# Two spikes in place of a parabolic well

**Student:** A truncated parabolic AlGaAs well, and you want to bound its levels from its area alone?

**Lecturer:** Yes. Take $V=-V_0(1-x^2/a^2)$ for $|x|<a$ and zero outside, with one mass $m$ throughout. Write $V_-=\min(V,0)$, $A=\int|V_-|\,dx=4V_0a/3$, and $E_n=-\hbar^2\kappa_n^2/2m$ for the bound states. For normalised $\psi$, integrating $(|\psi|^2)'$ from both ends and using Cauchy–Schwarz gives $|\psi(x)|^2\le\|\psi'\|$. Hence

$$\langle H\rangle\ge\frac{\hbar^2}{2m}\|\psi'\|^2-A\|\psi'\|\ge-\frac{mA^2}{2\hbar^2}.$$

So $\kappa_0\le mA/\hbar^2$.

**Student:** With two bound states, that caps the sum of the $\kappa_n$ at twice $mA/\hbar^2$.

**Lecturer:** The Hundertmark–Lieb–Thomas theorem, for integrable $V$, removes that factor:

$$\sum_n\sqrt{|E_n|}\le\sqrt{\frac m2}\,\frac A\hbar,\qquad\text{or}\qquad\sum_n\kappa_n\le\frac{mA}{\hbar^2}.$$

**Student:** Show me, don't cite.

**Lecturer:** Then shrink the well to two sites. Lump each half into a spike $-g\,\delta$ at its centroid, $x=\pm3a/8$. Then $g=A/2$ and the separation is $d=3a/4$. Put $q=mg/\hbar^2$. Bound states are $e^{-\kappa|x-d/2|}\pm e^{-\kappa|x+d/2|}$, and the slope jump $-2q\psi$ at a spike requires

$$\kappa_\pm=q\,(1\pm e^{-\kappa_\pm d}).$$

With the principal Lambert function $W$,

$$\kappa_\pm=q+\frac1d\,W\!\left(\pm qd\,e^{-qd}\right).$$

The odd state exists for $qd>1$.

**Student:** And the sum?

**Lecturer:** Add the two conditions:

$$\kappa_++\kappa_-=2q-q\left(e^{-\kappa_-d}-e^{-\kappa_+d}\right)<2q=\frac{mA}{\hbar^2},$$

because $\kappa_+>q>\kappa_-$. If the odd state is absent, $\kappa_+<2q$ suffices. The theorem is thus proved for this model.

**Student:** Numbers, please.

**Lecturer:** Take $V_0=$ 0.2 eV, $a=$ 4 nm and an assumed mass ratio $m/m_e=$ 0.07. Then $qd=$ 1.47, so both states exist:

| State | $\kappa$ (1/nm) | $E$ (meV) |
|---|---|---|
| even | 0.577 | −181 |
| odd | 0.276 | −41.4 |

The sum of the $\kappa$ is 0.852 nm⁻¹ against a cap of 0.980 nm⁻¹, a fraction 0.870.

**Student:** Those are the spikes' energies, not the parabola's.

**Lecturer:** Correct. What carries over is the cap, since both potentials have the same $A$.

**Student:** But the ground-state floor is −523 meV, below the bottom of the parabola!

**Lecturer:** For the parabola, $-V_0$ is the better floor here. The area bound knows nothing of depth: it must also hold when the same area is squeezed into one spike.

**Student:** Does anything reach the bounds?

**Lecturer:** Let $d\to0$ at fixed $g$. The spikes merge, the odd state disappears and $\kappa_+\to2q$: a single delta well saturates both bounds. Let $d\to\infty$ instead, and $\kappa_\pm\to q$: the sum bound is saturated again, this time by two states.

**Student:** Couldn't semiclassics give a smaller constant?

**Lecturer:** It gives

$$\int\!\frac{dx\,dp}{2\pi\hbar}\sqrt{\left(|V_-|-\frac{p^2}{2m}\right)_+}=\frac12\sqrt{\frac m2}\,\frac A\hbar,$$

where $(\cdot)_+$ keeps the positive part. That is half the sharp cap. Our two-site sum exceeds it, so it cannot serve as a bound; the single delta well exceeds it by the full factor of 2.

How far below the sharp cap does the two-site sum fall between the limits of merged and distant spikes? Plotted against $qd$ at fixed $g$, the sum is lowest where the odd state appears, at $qd=1$, with 0.639 of the cap. It then climbs back towards the cap as the odd state deepens, and it stays above the semiclassical value throughout.

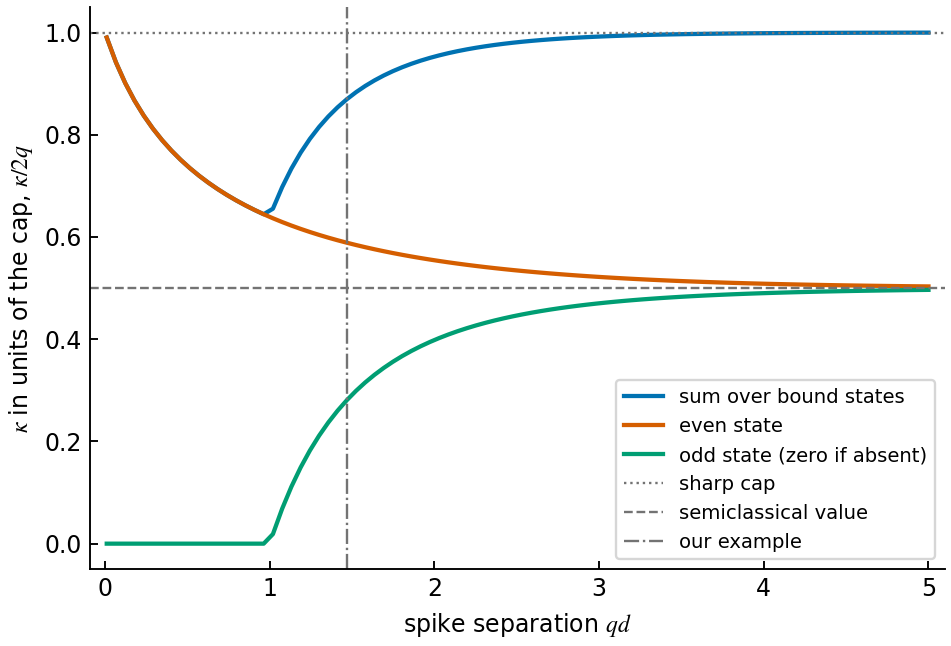

